## Problem: roughening of a model Ge ridge

Das Sarma–Tamborenea type lattice growth on a germanium ridge is modelled in $d=1$. Premise: its large-scale limit is

$$h_t=-K h_{xxxx}+\lambda\,\partial_x^2(h_x)^2+\eta,\qquad \langle\eta(x,t)\eta(x',t')\rangle=2D\,\delta(x-x')\delta(t-t'),$$

with $K,D>0$, $\lambda\neq0$ and $h$ measured from the mean height.

**Data (made-up readings).** At $t_1=$ 100 s the rms width is $W_1=$ 0.5 nm and the correlation length is $\xi_1=$ 20 nm. The ridge length is $L=$ 40 nm. Growth starts flat, and the readings lie in the scaling regime.

**Find**, with one-loop exponents: (a) $W$ and $\xi$ at $t_2=$ 600 s; (b) the crossover time $t_\times$, defined by $\xi(t_\times)=L$.

## Solution

**1. Split the modes.** Write $h=\bar h+\tilde h$ (slow + fast). To one loop,

$$\tilde h_t=-K\tilde h_{xxxx}+2\lambda\,\partial_x^2(\bar h_x\tilde h_x)+\eta,$$

and the slow equation gains $\lambda\,\partial_x^2\langle\tilde h_x^2\rangle$.

**2. Noise.** Fluctuations of $\lambda\,\partial_x^2\tilde h_x^2$ add noise with spectrum $\propto k^4$. At $k\to0$, $D$ is uncorrected. The outer $\partial_x^2$ ensures this at every order of perturbation theory.

**3. Coupling.** For uniform slope $\bar h_x=m$, mode $q$ has the linear rate $-(Kq^4+2i\lambda mq^3)$. The imaginary part drops out of the equal-time spectrum:

$$\langle|\tilde h_q|^2\rangle\propto \frac{D}{Kq^4}.$$

So $\langle\tilde h_x^2\rangle$ has no $m^2$ term, and $\lambda$ is uncorrected at one loop.

**4. Stiffness.** For a static background $\bar h_k$, put $q=k/2+p$, $r=k/2-p$. To first order in $\bar h_k$, stationarity gives $\langle\tilde h_q\tilde h_r\rangle=X\bar h_k$ with

$$X=-\frac{2\lambda kD}{K^2}\,\frac{r^2/q^3+q^2/r^3}{q^4+r^4}.$$

The slow equation gains $\lambda k^2\bar h_k\int\frac{dp}{2\pi}\,qrX$. Since

$$\frac{r^3/q^2+q^3/r^2}{q^4+r^4}=\frac{5k}{2p^4}+O(k^3),$$

this equals $-\delta K\,k^4\bar h_k$ at leading order. Integrating over the shell $\Lambda e^{-d\ell}<|p|<\Lambda$,

$$\delta K=\frac{5}{\pi}\,gK\,d\ell,\qquad g=\frac{\lambda^2D}{K^3\Lambda^3}.$$

**5. Rescale** $x\to e^{\ell}x$, $t\to e^{z\ell}t$, $h\to e^{\alpha\ell}h$:

$$\frac{d\ln K}{d\ell}=z-4+\frac{5g}{\pi},\quad \frac{d\ln D}{d\ell}=z-2\alpha-1,\quad \frac{d\ln\lambda}{d\ell}=z+\alpha-4.$$

Hence

$$\frac{dg}{d\ell}=3g-\frac{15g^2}{\pi},$$

with the stable fixed point $g^*=\pi/5$. There

$$z=2\alpha+1,\quad \alpha+z=4\;\Rightarrow\;\alpha=1,\quad z=3,\quad \beta=\frac{\alpha}{z}=\frac13.$$

Does the initial strength of the coupling matter at large scales? The plot shows the solution $g(\ell)$ of the one-loop flow in $d=1$ for three initial values $g(0)$, two below the fixed point and one above it. All three curves approach $g^*=$ 0.628, the weakest coupling last, so the same exponents apply to each once $\ell$ is large enough.

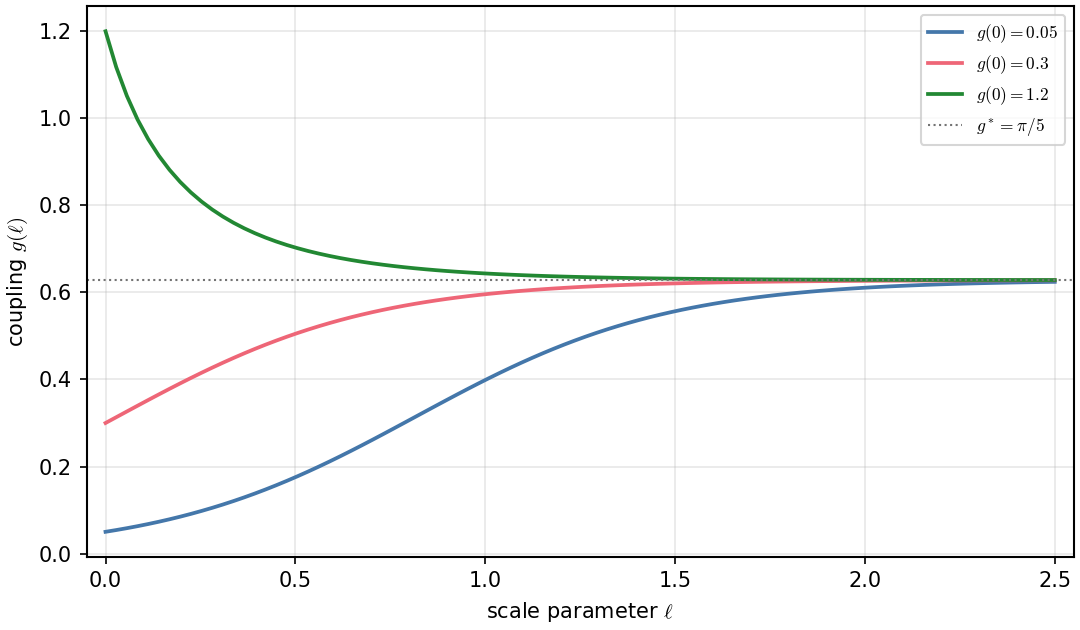

In $d$ dimensions, steps 2 and 3 give $z=2\alpha+d$ and $\alpha+z=4$ at a fixed point with $\lambda\ne0$, so

$$\alpha=\frac{4-d}{3},\quad z=\frac{8+d}{3},\quad \beta=\frac{4-d}{8+d}.$$

The first relation holds to all orders; the second is established here to one loop. A Galilean boost produces a first derivative of $\tilde h$ and cannot cancel the third-derivative tilt term, so it does not protect $\lambda$ at higher loops.

**6. Numbers.** Scale invariance gives $W\propto t^{\beta}$ and $\xi\propto t^{1/z}$ for $\xi<L$.

(a) With $t_2/t_1=$ (600 s)/(100 s) $=$ 6:

- $W_2=W_1(t_2/t_1)^{1/3}=$ 0.5 nm × 1.82 = **0.909 nm**
- $\xi_2=\xi_1(t_2/t_1)^{1/3}=$ 20 nm × 1.82 = **36.3 nm**

Here $\xi_2<L$, as required. Because $\alpha=1$, $W/\xi$ stays at 0.0250.

(b) $t_\times=t_1(L/\xi_1)^3=$ 100 s × (40 nm / 20 nm)³ = **800 s**.